Dear colleague,

The coarsening law $w_\infty=\sqrt{2\pi Dh}$ for your directionally solidified germanium slab rests on one assumption I would like to open up: that the grain widths at the seeding plane have been forgotten. At large heights, dropping it adds, to leading order, a constant to $w^2$, which matters when you extract $D$ from the width at a single height.

**Premises.** Take a two-dimensional longitudinal section, laterally unbounded and statistically uniform along the lateral direction. Height $h$ is measured from the seeding plane. Each boundary trace makes an independent lateral random walk of variance $2Dh$, so $D$ is a length, and two traces merge on contact. The mean grain width $w$ is the inverse of the number of boundaries per unit lateral length.

**From walks to a diffusion equation.** Put the traces on lateral sites of spacing $s$, with hops at rate $\Gamma$ per unit height in each direction. The variance is then $2\Gamma s^2h$, so $D=\Gamma s^2$. Let $E_n$ be the probability that $n$ consecutive sites hold no boundary, with $E_0=1$.

An empty run of $n$ sites is created when a boundary on an end site, the only one in the run, hops out. At each end this configuration has probability $E_{n-1}-E_n$. Merging on contact lets the hop proceed whether or not the target site is occupied. The run is destroyed when a boundary just outside hops in, and that configuration has probability $E_n-E_{n+1}$ at each end. Hence

$$\frac{dE_n}{dh}=2\Gamma\,(E_{n-1}-2E_n+E_{n+1})\;\longrightarrow\;\frac{\partial E}{\partial h}=2D\,\frac{\partial^2E}{\partial x^2},\qquad E(0,h)=1,$$

where the arrow is the limit $s\to0$ at fixed $D$ and $x=ns$.

Now set $q=-\partial E/\partial x$. It obeys the same equation. Since $E(0,h)$ is constant, $\partial q/\partial x=0$ at $x=0$. The boundary density is $1/w=q(0,h)$. Extending $q$ evenly to negative $x$ and using the Gaussian kernel of variance $4Dh$ gives

$$\frac1w=\frac{1}{\sqrt{2\pi Dh}}\int_0^\infty q_0(y)\,e^{-y^2/(8Dh)}\,dy .$$

**Where the assumption enters.** Here $q_0(y)$ is the probability density, at the seeding plane, of the distance from a random point to the next boundary on one chosen side. It integrates to 1. Replacing the exponential by 1 erases the seed structure and gives $w=w_\infty$. For any nonzero seed widths the exponential lowers the integral, so the true mean width lies above $w_\infty$.

**The first correction.** Let $\ell$ be the seed grain widths, with mean $w_0$ and each grain counted once. A random point gives $q_0(y)=P(\ell>y)/w_0$, and therefore

$$\int_0^\infty y^2q_0\,dy=\frac{\langle\ell^3\rangle}{3w_0}.$$

Expanding the exponential, with $\langle\ell^5\rangle$ finite, yields

$$w=\sqrt{2\pi Dh}\left[1+\frac{\langle\ell^3\rangle}{24\,w_0Dh}+O(h^{-2})\right].$$

The third moment appears, so the spread of seed widths counts as well as their mean:

- Equal seed widths have $\langle\ell^3\rangle=w_0^3$, and the relative correction is $w_0^2/(24Dh)$.
- Exponentially distributed widths have $\langle\ell^3\rangle=6w_0^3$, and it is $w_0^2/(4Dh)$.

In the exponential case the integral can be done in full:

$$w=w_0\,\frac{e^{-z^2}}{\operatorname{erfc}z},\qquad z=\frac{\sqrt{2Dh}}{w_0}.$$

**Size in the slab.** For a model of your slab I assume $D$ = 0.02 mm and a mean seed width $w_0$ = 0.5 mm. The numbers below belong to this model; they are not measured properties of germanium. At $h$ = 50 mm:

| Quantity | Value |
|---|---|
| $w_\infty$ | 2.51 mm |
| First correction, equal seed widths | 1.04 % |
| First correction, exponential seed widths | 6.25 % |
| Full correction, exponential seed widths | 5.64 % |
| Full $w$, exponential seed widths | 2.65 mm |

**What this does to your fit.** Squaring the corrected law gives

$$w^2=2\pi Dh+\frac{\pi\langle\ell^3\rangle}{6w_0}+O(h^{-1}).$$

The first correction is an offset independent of height. It biases a value of $D$ taken from one height, but cancels from the difference between two.

With exponential seed widths, inserting the full $w$ at 50 mm into $w^2/(2\pi h)$ returns 0.0223 mm instead of the assumed 0.02 mm. Using the difference in $w^2$ between 50 mm and 100 mm, divided by $2\pi$ times the height difference, returns 0.0201 mm. So please measure the mean width at two heights and take $D$ from the slope of $w^2$ against $h$.

Taking the difference in $w^2$ between two heights removes the constant offset, and the plot shows what this gains: it compares $D$ extracted from the full $w$ at one height $h$ with $D$ from the pair $h$ and $2h$, for exponential seed widths with $w_0$ = 0.5 mm and an assumed $D$ of 0.02 mm. The single-height value approaches the assumed $D$ only slowly from above, while the two-height value lies much closer to it over the whole range.

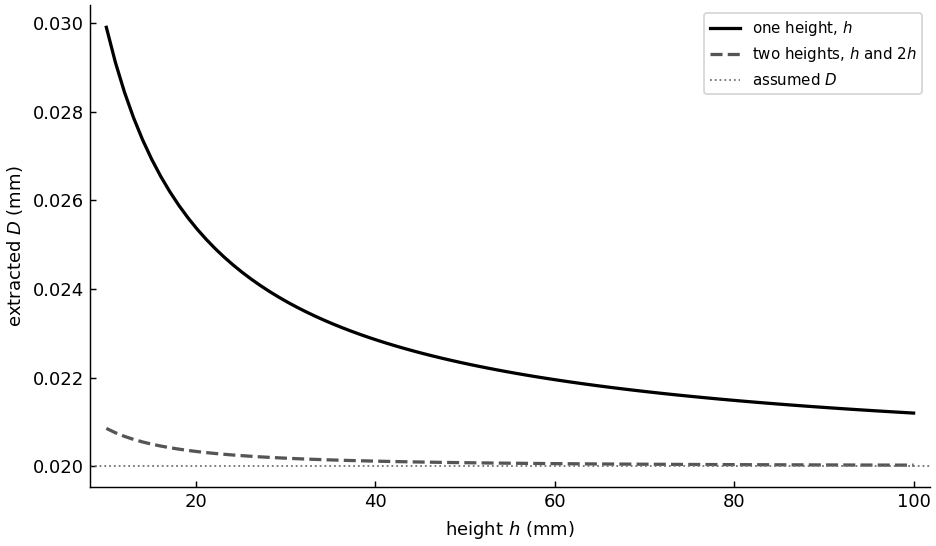

